\section*{The Gelfand--Yaglom formula with the zero mode removed}

\subsection*{Problem}

A coordinate $q$ with inertia $m$ (a mass, or a moment of inertia if $q$ is an angle) moves in a potential $V(q)$. A dot denotes the derivative with respect to imaginary time $t$, and $f\sim g$ means that $f/g\to1$. The premises are as follows.

\begin{itemize}
\item[(P1)] $V$ is smooth and has two minima $q_-<q_+$ with $V(q_\pm)=0$ and the same curvature $V''(q_\pm)=m\omega^2$, where $\omega>0$. Between them $V>0$.
\item[(P2)] The Euclidean action is $S[q]=\int\left[\frac{m}{2}\dot q^2+V(q)\right]dt$. The kink $\bar q(t)$ is the stationary path that runs from $q_-$ at $t\to-\infty$ to $q_+$ at $t\to+\infty$.
\item[(P3)] Fluctuations about the kink are taken on $-L\le t\le L$ and vanish at both ends (Dirichlet conditions). A ratio of two determinants is the product of the ratios of their eigenvalues, paired in increasing order. The limit $L\to\infty$ is taken last.
\end{itemize}

\noindent
(a) Find the fluctuation operator of the kink, its normalised zero mode, and the decay of that mode.\\
(b) Prove that a Dirichlet determinant ratio equals the ratio of the endpoint values of two initial-value solutions.\\
(c) Remove the lowest eigenvalue and find the limit of the ratio for $L\to\infty$.\\
(d) Evaluate the limit for the quartic double well and for the cosine potential.\\
(e) Derive the ground-state tunnelling splitting of a threefold rotor in the dilute-kink approximation.\\
(f) Evaluate the determinant ratio and the splitting for a model of the torsion of ethane.

\subsection*{Solution (a): the kink and its zero mode}

A stationary path obeys $m\ddot{\bar q}=V'(\bar q)$, so $\frac{m}{2}\dot{\bar q}^2-V(\bar q)$ is constant. The constant is zero, because the kink comes to rest at the minima, where $V=0$. The velocity and the action of the kink are therefore
\begin{equation}\label{eq:kink}
\dot{\bar q}=\sqrt{\frac{2}{m}V(\bar q)},\qquad S_0=m\int_{-\infty}^{\infty}\dot{\bar q}^{\,2}\,dt .
\end{equation}
Put $q=\bar q+\eta$. The term of the action linear in $\eta$ vanishes by the equation of motion, and an integration by parts turns the quadratic term into $\frac{m}{2}\int\eta M\eta\,dt$, with
\begin{equation}\label{eq:M}
M=M_0+U(t),\qquad M_0=-\frac{d^2}{dt^2}+\omega^2,\qquad U(t)=\frac{V''(\bar q(t))}{m}-\omega^2 .
\end{equation}
The reference operator $M_0$ belongs to the path that rests in a minimum. By (P1), $U$ is continuous, tends to zero as $|t|\to\infty$, and obeys $|U|\le u$ for some constant $u$.

Differentiating the equation of motion with respect to $t$ gives $M\dot{\bar q}=0$. By \eqref{eq:kink}, the normalised zero mode is
\begin{equation}\label{eq:chi}
\chi(t)=\sqrt{\frac{m}{S_0}}\;\dot{\bar q}(t)>0,\qquad \int_{-\infty}^{\infty}\chi^2\,dt=1 .
\end{equation}

To find its decay, let $x=q_+-\bar q$. Taylor's theorem turns \eqref{eq:kink} into $\dot x=-\omega x\,[1+O(x)]$. Separating the variables gives $\omega t=-\ln x+\text{const}+O(x)$, so $x$ and $\dot x$ are asymptotically proportional to $e^{-\omega t}$. The same argument holds at $q_-$, and hence $\chi\sim A_\pm e^{-\omega|t|}$ for $t\to\pm\infty$. A shift $t\to t+\tau$ multiplies $A_+$ by $e^{-\omega\tau}$ and $A_-$ by $e^{\omega\tau}$. We choose the origin of time so that the two amplitudes are equal:
\begin{equation}\label{eq:A}
\chi(t)\sim A\,e^{-\omega|t|}\quad(|t|\to\infty),\qquad A^2=A_+A_- .
\end{equation}

\subsection*{Solution (b): the Gelfand--Yaglom formula}

In this part $L$ is fixed, and $U$ may be any real continuous function with $|U|\le u$. We introduce a complex spectral parameter $\lambda$ and write $\kappa^2=\omega^2-\lambda$. The plan is to show that the eigenvalue product and the ratio of endpoint values have the same zeros, the same poles and the same limit for $\lambda\to-\infty$.

\paragraph{Step 1: the eigenvalue product.}
Let $\lambda_1<\lambda_2<\dots$ be the Dirichlet eigenvalues of $M$. Those of $M_0$ are
\begin{equation}\label{eq:mu}
\mu_n=\omega^2+\left(\frac{n\pi}{2L}\right)^2,\qquad n=1,2,\dots,
\end{equation}
and the min--max principle gives $|\lambda_n-\mu_n|\le u$. According to (P3),
\begin{equation}\label{eq:P}
P(\lambda)=\frac{\det(M-\lambda)}{\det(M_0-\lambda)}=\prod_{n=1}^{\infty}\frac{\lambda_n-\lambda}{\mu_n-\lambda}.
\end{equation}
The $n$th factor differs from 1 by at most $u/|\mu_n-\lambda|$, so the product converges whenever $\lambda$ is not one of the $\mu_n$. For real $\kappa>0$, comparison of a decreasing series with its integral gives
\begin{equation}\label{eq:sum}
\sum_{n=1}^{\infty}\frac{1}{\mu_n-\lambda}\le\int_0^\infty\frac{dn}{\kappa^2+(n\pi/2L)^2}=\frac{L}{\kappa}.
\end{equation}
It follows that $|P-1|\le e^{uL/\kappa}-1$, and therefore $P\to1$ as $\lambda\to-\infty$.

\paragraph{Step 2: the endpoint value and its zeros.}
Define $y(t,\lambda)$ and its endpoint value $D(\lambda)$ by
\begin{equation}\label{eq:ivp}
(M-\lambda)y=0,\qquad y(-L,\lambda)=0,\qquad \dot y(-L,\lambda)=1,\qquad D(\lambda)=y(L,\lambda).
\end{equation}
For $M_0$ the solution is $g(t+L)$, where $g(\tau)=\sinh(\kappa\tau)/\kappa$, and its endpoint value is
\begin{equation}\label{eq:D0}
D_0(\lambda)=\frac{\sinh 2\kappa L}{\kappa}.
\end{equation}
Every solution that vanishes at $-L$ is a multiple of $y$. The zeros of $D$ thus coincide with the eigenvalues $\lambda_n$, and those of $D_0$ with the $\mu_n$.

These zeros are simple. Differentiating \eqref{eq:ivp} with respect to $\lambda$ shows that $w=\partial_\lambda y$ obeys
\begin{equation}\label{eq:w}
(M-\lambda)w=y,\qquad w(-L)=\dot w(-L)=0 .
\end{equation}
Equations \eqref{eq:ivp} and \eqref{eq:w} give $\frac{d}{dt}(\dot yw-y\dot w)=y^2$. At an eigenvalue $y$ is real and vanishes at both ends, so integration yields
\begin{equation}
\dot y(L,\lambda_n)\,\partial_\lambda D(\lambda_n)=\int_{-L}^{L}y^2\,dt>0 .
\end{equation}
Hence $\partial_\lambda D(\lambda_n)\ne0$.

\paragraph{Step 3: growth of the endpoint value.}
Variation of constants converts \eqref{eq:ivp} into the Volterra equation
\begin{equation}\label{eq:volterra}
y(t,\lambda)=g(t+L)+\int_{-L}^{t}g(t-s)\,U(s)\,y(s,\lambda)\,ds ,
\end{equation}
which we solve by iteration. At $t=L$ the $j$th iterate contains $j$ factors $U$ and $j+1$ factors $g$, whose arguments add up to $2L$. It is integrated over a time-ordered region of volume $(2L)^j/j!$.

The function $g$ is even in $\kappa$ and hence entire in $\lambda$. For $0\le\tau\le2L$ it obeys $|g(\tau)|\le2L\,e^{|\kappa|\tau}$. The iteration series therefore converges uniformly on bounded sets of $\lambda$, and
\begin{equation}
|D(\lambda)|\le2L\exp\left(2L|\kappa|+4L^2u\right).
\end{equation}
Since $|\kappa|$ grows as $|\lambda|^{1/2}$, the function $D$ is entire and of order at most $\tfrac12$. The same is true of $D_0$.

For real $\kappa>0$ we may instead use $0\le g(\tau)\le e^{\kappa\tau}/(2\kappa)$. Summing the iterates with $j\ge1$ then gives
\begin{equation}\label{eq:Dlimit}
|D-D_0|\le\frac{e^{2\kappa L}}{2\kappa}\left(e^{uL/\kappa}-1\right).
\end{equation}
Together with \eqref{eq:D0}, this shows that $D/D_0\to1$ as $\lambda\to-\infty$.

\paragraph{Step 4: factorisation.}
By Hadamard's theorem, an entire function of order less than 1 is fixed by its zeros up to a constant factor. For any real $\lambda_*$ below both spectra,
\begin{equation}\label{eq:hadamard}
\frac{D(\lambda)}{D(\lambda_*)}=\prod_{n=1}^{\infty}\frac{\lambda_n-\lambda}{\lambda_n-\lambda_*},\qquad
\frac{D_0(\lambda)}{D_0(\lambda_*)}=\prod_{n=1}^{\infty}\frac{\mu_n-\lambda}{\mu_n-\lambda_*}.
\end{equation}
Dividing the first product by the second gives
\begin{equation}
\frac{D(\lambda)}{D_0(\lambda)}=\frac{D(\lambda_*)}{D_0(\lambda_*)}\,\frac{P(\lambda)}{P(\lambda_*)} .
\end{equation}
Now let $\lambda_*\to-\infty$. By Steps 1 and 3, both $P(\lambda_*)$ and $D(\lambda_*)/D_0(\lambda_*)$ tend to 1, so $P(\lambda)=D(\lambda)/D_0(\lambda)$. At $\lambda=0$ this is the Gelfand--Yaglom formula,
\begin{equation}\label{eq:GY}
\boxed{\;\frac{\det M}{\det M_0}=\frac{D(0)}{D_0(0)}=\frac{\omega\,y(L,0)}{\sinh2\omega L}\;}
\end{equation}

\subsection*{Solution (c): removal of the zero mode}

We return to the operator of the kink. A prime on the determinant means that the factor $\lambda_1$ is left out:
\begin{equation}\label{eq:RL}
R_L=\frac{\det{}'M}{\det M_0}=\frac{1}{\lambda_1}\,\frac{D(0)}{D_0(0)},\qquad R=\lim_{L\to\infty}R_L .
\end{equation}
The numerator has one eigenvalue fewer than the denominator, so $R$ has the dimension of time squared.

\paragraph{Step 1: the higher eigenvalues stay away from zero.}
The zero mode $\chi$ has no node. By the oscillation theorem it is the non-degenerate ground state of $M$ on the whole line. Since $U\to0$ at infinity, the essential spectrum begins at $\omega^2$ (Weyl's theorem). Apart from the eigenvalue zero, the spectrum on the line therefore lies at or above some $\delta>0$.

A Dirichlet function, continued by zero outside the interval, is an admissible trial function on the line, and it is not a multiple of $\chi$. The min--max principle thus gives $\lambda_1>0$, and $\lambda_n\ge\delta$ for $n\ge2$, for every $L$. For $n\ge2$ we then have $\mu_n\le\lambda_n+u\le(1+u/\delta)\lambda_n$, and \eqref{eq:sum} at $\lambda=0$ gives
\begin{equation}\label{eq:rest}
0<\sum_{n=2}^{\infty}\frac1{\lambda_n}\le\left(1+\frac u\delta\right)\frac L\omega .
\end{equation}

\paragraph{Step 2: elimination of the lowest eigenvalue.}
The logarithmic derivative of the first product in \eqref{eq:hadamard}, taken at $\lambda=0$, is
\begin{equation}
-\frac{\partial_\lambda D(0)}{D(0)}=\frac1{\lambda_1}+\sum_{n=2}^{\infty}\frac1{\lambda_n}.
\end{equation}
Solving for $1/\lambda_1$ and inserting the result in \eqref{eq:RL} gives
\begin{equation}\label{eq:split}
R_L=-\frac{\partial_\lambda D(0)}{D_0(0)}-\frac{D(0)}{D_0(0)}\sum_{n=2}^{\infty}\frac1{\lambda_n}.
\end{equation}
It remains to find $D(0)$ and $\partial_\lambda D(0)$ for large $L$.

\paragraph{Step 3: the endpoint value.}
Because $\chi>0$, reduction of order gives a second solution of $M\xi=0$ on the whole line:
\begin{equation}\label{eq:xi}
\xi(t)=\chi(t)\int_0^t\frac{ds}{\chi(s)^2},\qquad \chi\dot\xi-\dot\chi\xi=1 .
\end{equation}
By \eqref{eq:A} and l'H\^opital's rule, the integral behaves as $\pm e^{2\omega|t|}/(2\omega A^2)$, so that
\begin{equation}\label{eq:xiasym}
\xi(t)\sim\pm\frac{e^{\omega|t|}}{2\omega A}\qquad(t\to\pm\infty).
\end{equation}
The combination
\begin{equation}\label{eq:G}
G(t,s)=\chi(s)\xi(t)-\xi(s)\chi(t)
\end{equation}
is annihilated by $M$ as a function of $t$. At $t=s$ it vanishes and has unit slope. Hence $y(t,0)=G(t,-L)$. With the abbreviations $\chi_\pm=\chi(\pm L)$ and $\xi_\pm=\xi(\pm L)$,
\begin{equation}\label{eq:Dzero}
D(0)=\chi_-\xi_+-\xi_-\chi_+\;\longrightarrow\;\frac1{2\omega}+\frac1{2\omega}=\frac1\omega .
\end{equation}
Since $D_0(0)\sim e^{2\omega L}/(2\omega)$, the full determinant ratio behaves as
\begin{equation}\label{eq:full}
\frac{\det M}{\det M_0}\sim2e^{-2\omega L}.
\end{equation}
By \eqref{eq:rest} and \eqref{eq:full}, the second term of \eqref{eq:split} is $O(Le^{-2\omega L})$ and vanishes in the limit.

\paragraph{Step 4: the derivative of the endpoint value.}
At $\lambda=0$ the solution of \eqref{eq:w} is $w(t)=-\int_{-L}^tG(t,s)\,y(s,0)\,ds$, as two differentiations with respect to $t$ confirm. Set $t=L$ and multiply out the two factors of the form \eqref{eq:G}:
\begin{equation}\label{eq:Dprime}
\begin{split}
-\partial_\lambda D(0)&=\int_{-L}^{L}G(L,s)\,G(s,-L)\,ds\\
&=-\xi_+\xi_-\int_{-L}^{L}\chi^2\,ds+(\xi_+\chi_-+\chi_+\xi_-)\int_{-L}^{L}\chi\xi\,ds-\chi_+\chi_-\int_{-L}^{L}\xi^2\,ds .
\end{split}
\end{equation}
The three terms are estimated with \eqref{eq:A} and \eqref{eq:xiasym}. In the first, the integral tends to 1 by normalisation, and $-\xi_+\xi_-\sim e^{2\omega L}/(4\omega^2A^2)$. In the second, the prefactor and the integrand are bounded, so the term is $O(L)$. In the third, a prefactor of order $e^{-2\omega L}$ multiplies an integral of order $e^{2\omega L}$, so the term is bounded. After division by $D_0(0)$ the second and third terms vanish in the limit, and the first gives
\begin{equation}
R=\lim_{L\to\infty}\frac{e^{2\omega L}}{4\omega^2A^2}\;2\omega\,e^{-2\omega L}.
\end{equation}
Under (P1)--(P3) we thus obtain
\begin{equation}\label{eq:result}
\boxed{\;R=\lim_{L\to\infty}\frac{\det{}'M}{\det M_0}=\frac1{2\omega A^2}\;}
\end{equation}
Dividing \eqref{eq:full} by \eqref{eq:result} gives the eigenvalue that was removed:
\begin{equation}\label{eq:lambda1}
\lambda_1\sim4\omega A^2e^{-2\omega L}.
\end{equation}
It tends to zero, the eigenvalue of the zero mode on the whole line.

\subsection*{Solution (d): two potentials}

\paragraph{Quartic double well.}
Take
\begin{equation}
V(q)=\frac{m\omega^2}{8a^2}\,(q^2-a^2)^2,
\end{equation}
which has minima at $\pm a$ with curvature $m\omega^2$. Equation \eqref{eq:kink} reads $\dot{\bar q}=\omega(a^2-\bar q^2)/(2a)$. Its solution, and the action found with $\int_{-\infty}^\infty\operatorname{sech}^4x\,dx=\tfrac43$, are
\begin{equation}
\bar q=a\tanh\frac{\omega t}2,\qquad \dot{\bar q}=\frac{a\omega}2\operatorname{sech}^2\frac{\omega t}2,\qquad S_0=\frac23\,m\omega a^2 .
\end{equation}
By \eqref{eq:chi}, $\chi=\sqrt{3\omega/8}\,\operatorname{sech}^2(\omega t/2)$. Since $\operatorname{sech}^2(\omega t/2)\sim4e^{-\omega|t|}$,
\begin{equation}\label{eq:quartic}
A^2=4^2\cdot\frac{3\omega}{8}=6\omega,\qquad \boxed{\;R=\frac1{12\omega^2}\;}
\end{equation}

\paragraph{Cosine potential.}
For an $N$-fold barrier of height $V_N$ take
\begin{equation}\label{eq:cos}
V(q)=\frac{V_N}2\,(1-\cos Nq)=V_N\sin^2\frac{Nq}2,\qquad m\omega^2=\frac{N^2V_N}2 .
\end{equation}
Between the minima at $0$ and $2\pi/N$, equation \eqref{eq:kink} reads $\dot{\bar q}=(2\omega/N)\sin(N\bar q/2)$. Using $\sin(2\arctan e^x)=\operatorname{sech}x$ and $\int_{-\infty}^\infty\operatorname{sech}^2x\,dx=2$, we find
\begin{equation}\label{eq:coskink}
\bar q=\frac4N\arctan e^{\omega t},\qquad \dot{\bar q}=\frac{2\omega}N\operatorname{sech}\omega t,\qquad S_0=\frac{8m\omega}{N^2}=\frac{4V_N}\omega .
\end{equation}
Equations \eqref{eq:M} and \eqref{eq:chi} then give
\begin{equation}\label{eq:cosmode}
U=-2\omega^2\operatorname{sech}^2\omega t,\qquad \chi=\sqrt{\frac\omega2}\,\operatorname{sech}\omega t .
\end{equation}
Since $\operatorname{sech}\omega t\sim2e^{-\omega|t|}$, for every $N$
\begin{equation}\label{eq:cosR}
A^2=4\cdot\frac\omega2=2\omega,\qquad \boxed{\;R=\frac1{4\omega^2}\;}
\end{equation}

\subsection*{Solution (e): splitting of a threefold rotor}

Let $q$ be an angle, with $2\pi$-periodic wave functions and the Hamiltonian
\begin{equation}\label{eq:H}
H=-B\frac{d^2}{dq^2}+\frac{V_3}2\,(1-\cos3q),\qquad B=\frac{1}{2}\frac{\hbar^2}{m}.
\end{equation}
The dilute-kink approximation is one further premise.

\begin{itemize}
\item[(P4)] $S_0\gg\hbar$. The path integral for $e^{-HT/\hbar}$, with $T=2L\gg1/\omega$, is evaluated to Gaussian order about chains of well separated kinks and antikinks, each of which contributes an independent factor.
\end{itemize}

\paragraph{Step 1: the weight of one kink.}
Expand $\eta=\sum_nb_n\eta_n$ in the orthonormal eigenfunctions of $M$. The quadratic action is $\frac{m}{2}\sum_n\lambda_nb_n^2$. Up to a constant that cancels against the reference problem, the measure is $\prod_n\sqrt{m/2\pi\hbar}\;db_n$. Each mode with $n\ge2$ contributes $\lambda_n^{-1/2}$, and each mode of the reference problem contributes $\mu_n^{-1/2}$.

The integral over $b_1$ is replaced by one over the centre $t_c$ of the kink. By \eqref{eq:chi}, a shift $dt_c$ changes the path by $-\dot{\bar q}\,dt_c=-\sqrt{S_0/m}\,\chi\,dt_c$, so $|db_1|=\sqrt{S_0/m}\,|dt_c|$. Relative to the path at rest, one kink therefore has the weight $K\,dt_c$, where
\begin{equation}\label{eq:K}
K=\sqrt{\frac{S_0}{2\pi\hbar}}\;R^{-1/2}\,e^{-S_0/\hbar}=A\sqrt{\frac{\omega S_0}{\pi\hbar}}\;e^{-S_0/\hbar}.
\end{equation}
An antikink is the time-reversed path and has the same weight.

\paragraph{Step 2: the sum over chains.}
The path at rest contributes the harmonic-oscillator kernel $Z_0=[m\omega/(2\pi\hbar\sinh\omega T)]^{1/2}$, which is proportional to $e^{-\omega T/2}$ for large $T$. A chain of $n_+$ kinks and $n_-$ antikinks leads from well $0$ to well $j$ if $n_+-n_-\equiv j\pmod 3$. Integration over the centres gives it the weight $(KT)^{n_++n_-}/(n_+!\,n_-!)$.

The condition on $n_+-n_-$ is imposed by the factor $\tfrac13\sum_ke^{2\pi ik(n_+-n_--j)/3}$, with $k=0,\pm1$. The sums over $n_+$ and $n_-$ then become two exponential series, and
\begin{equation}
\langle q=2\pi j/3|\,e^{-HT/\hbar}\,|q=0\rangle=\frac{Z_0}3\sum_{k=0,\pm1}e^{-2\pi ikj/3}\exp\left[2\cos\left(\frac{2\pi k}3\right)KT\right].
\end{equation}
Comparison with the spectral decomposition, whose terms vary as $e^{-E_kT/\hbar}$, gives
\begin{equation}
E_k=\frac{\hbar\omega}2-2\hbar K\cos\frac{2\pi k}3 .
\end{equation}
The level $k=0$ is lowered by $2\hbar K$ and the degenerate pair $k=\pm1$ is raised by $\hbar K$, so the splitting is $\Delta=3\hbar K$. Inserting \eqref{eq:cos}, \eqref{eq:coskink} and \eqref{eq:cosR} with $N=3$, we obtain under (P1)--(P4)
\begin{equation}\label{eq:Delta}
\Delta=3\hbar\omega\sqrt{\frac{2\sigma}\pi}\;e^{-\sigma},\qquad \hbar\omega=3\sqrt{BV_3},\qquad \sigma=\frac{S_0}\hbar=\frac43\sqrt{\frac{V_3}B}.
\end{equation}

\subsection*{Solution (f): a model of the ethane torsion}

\paragraph{Parameters.}
The model consists of two rigid coaxial methyl groups with the carbon atoms on the axis. Each hydrogen atom has the mass $m_{\mathrm H}$ = 1.008 amu and lies at an assumed distance $\rho$ = 1.0 \AA{} from the axis. The potential is that of \eqref{eq:H}, with an assumed barrier $V_3/hc$ = 1000 cm$^{-1}$. All the numbers below are results of this model.

Each group has the moment of inertia $3m_{\mathrm H}\rho^2$. At zero total angular momentum about the axis, the relative angle $q$ moves with the reduced moment $m=\tfrac{3}{2}\rho^2m_{\mathrm H}$ = 1.51 amu\,\AA$^2$. This gives $B/hc$ = 11.1 cm$^{-1}$. From \eqref{eq:Delta}, $\hbar\omega/hc$ = 317 cm$^{-1}$, that is $\omega$ = 59.7 ps$^{-1}$, and $\sigma$ = 12.63.

\paragraph{Determinant ratio.}
Equation \eqref{eq:cosR} gives $A^2$ = 119 ps$^{-1}$ and $R$ = 70.2 fs$^2$.

The approach to this limit can be followed at finite $L$. For the mode \eqref{eq:cosmode}, equation \eqref{eq:xi} gives $\xi=\chi\,[\,t/\omega+\sinh(2\omega t)/(2\omega^2)]$. Then \eqref{eq:Dzero} and \eqref{eq:GY} give
\begin{equation}\label{eq:finite}
\frac{\det M}{\det M_0}=\frac{\tanh\omega L+\omega L\operatorname{sech}^2\omega L}{\sinh2\omega L}.
\end{equation}
Substitution shows that $\kappa\cosh\kappa t-\omega\tanh\omega t\,\sinh\kappa t$ is an even solution of $(M-\lambda)y=0$. It vanishes at $\pm L$ if
\begin{equation}\label{eq:root}
\kappa=\omega\tanh\omega L\,\tanh\kappa L,\qquad\kappa>0 .
\end{equation}
It then has no interior node, because $\tanh\omega t\,\tanh\kappa t$ increases with $|t|$. For $\omega L\tanh\omega L>1$, equation \eqref{eq:root} has a root, which therefore gives $\lambda_1=\omega^2-\kappa^2$, and $R_L$ follows from \eqref{eq:RL} without use of \eqref{eq:result}:

\begin{center}
\begin{tabular}{cccc}
$\omega L$ & $\det M/\det M_0$ & $\lambda_1/\omega^2$ & $\omega^2R_L$\\
\hline
2 & 0.04050 & 0.1613 & 0.251121\\
4 & 6.741 × 10⁻⁴ & 0.002695 & 0.250156\\
6 & 1.229 × 10⁻⁵ & 4.916 × 10⁻⁵ & 0.250003
\end{tabular}
\end{center}

The full ratio and the lowest eigenvalue decrease as in \eqref{eq:full} and \eqref{eq:lambda1}, while $\omega^2R_L$ approaches $\tfrac14$.

The plot below shows the three quantities of the table against $\omega L$ on a logarithmic scale; for the cosine potential they depend on no other parameter. The full ratio and $\lambda_1/\omega^2$ join the parallel lines $2e^{-2\omega L}$ and $8e^{-2\omega L}$, given by \eqref{eq:full} and by \eqref{eq:lambda1} with $A^2=2\omega$. The exponential decay of the determinant ratio is thus carried by the lowest eigenvalue alone, and the quotient $\omega^2R_L$ stays close to $\tfrac14$ while both fall by several orders of magnitude.

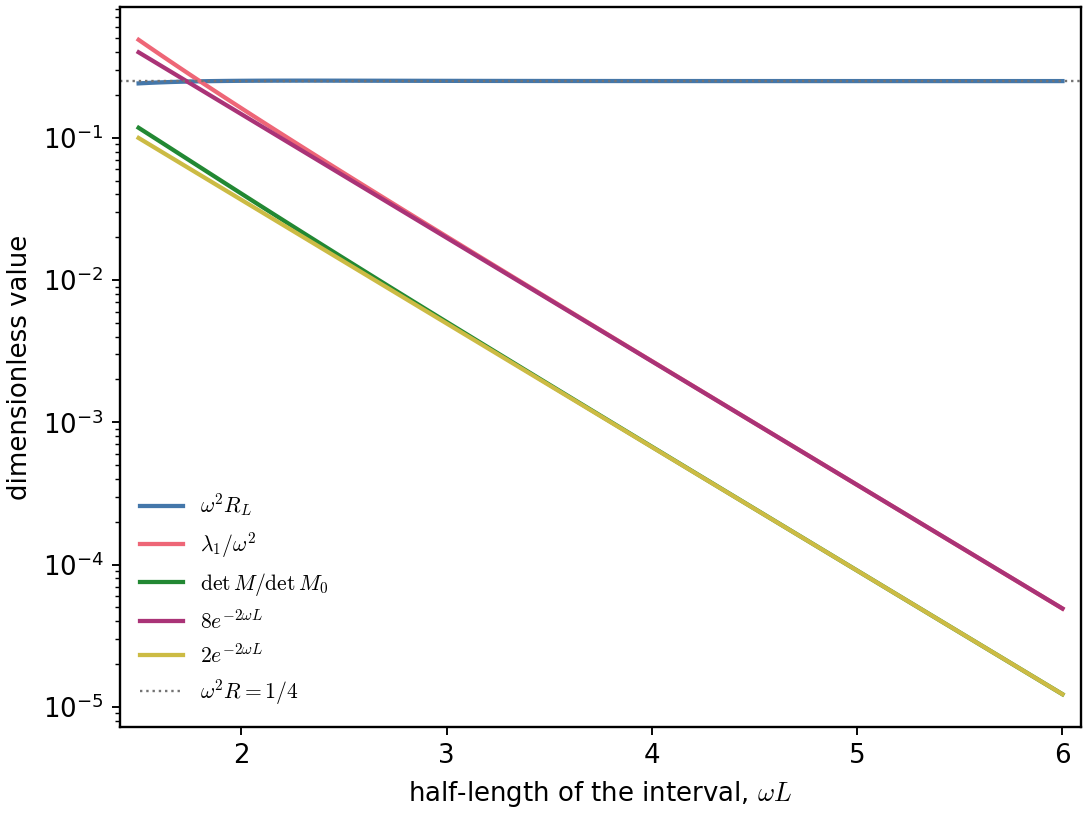

\paragraph{Splitting.}
Equation \eqref{eq:K} gives $K$ = 0.555 ns$^{-1}$. The mean number of kinks and antikinks in a time $1/\omega$, which is the time scale of one kink, is $\frac{2}{\omega}K$ = 1.9 × 10⁻⁵. They are thus well separated, as (P4) requires. The splitting \eqref{eq:Delta} is $\Delta/h$ = 265 MHz.

The same Hamiltonian can be diagonalised without (P4). In the basis $e^{i(3l+k)q}/\sqrt{2\pi}$, with integer $l$, it separates into one block for each $k$:
\begin{equation}
H^{(k)}_{ll'}=\left[B(3l+k)^2+\frac{V_3}2\right]\delta_{ll'}-\frac{V_3}4\left(\delta_{l,l'+1}+\delta_{l,l'-1}\right).
\end{equation}
With $|l|\le$ 15, the lowest eigenvalues of the blocks $k=1$ and $k=0$ differ by $\Delta/h$ = 246 MHz. The instanton splitting of the model, 265 MHz, obtained with $R=1/(4\omega^2)$, exceeds this value by 7.8\,\%.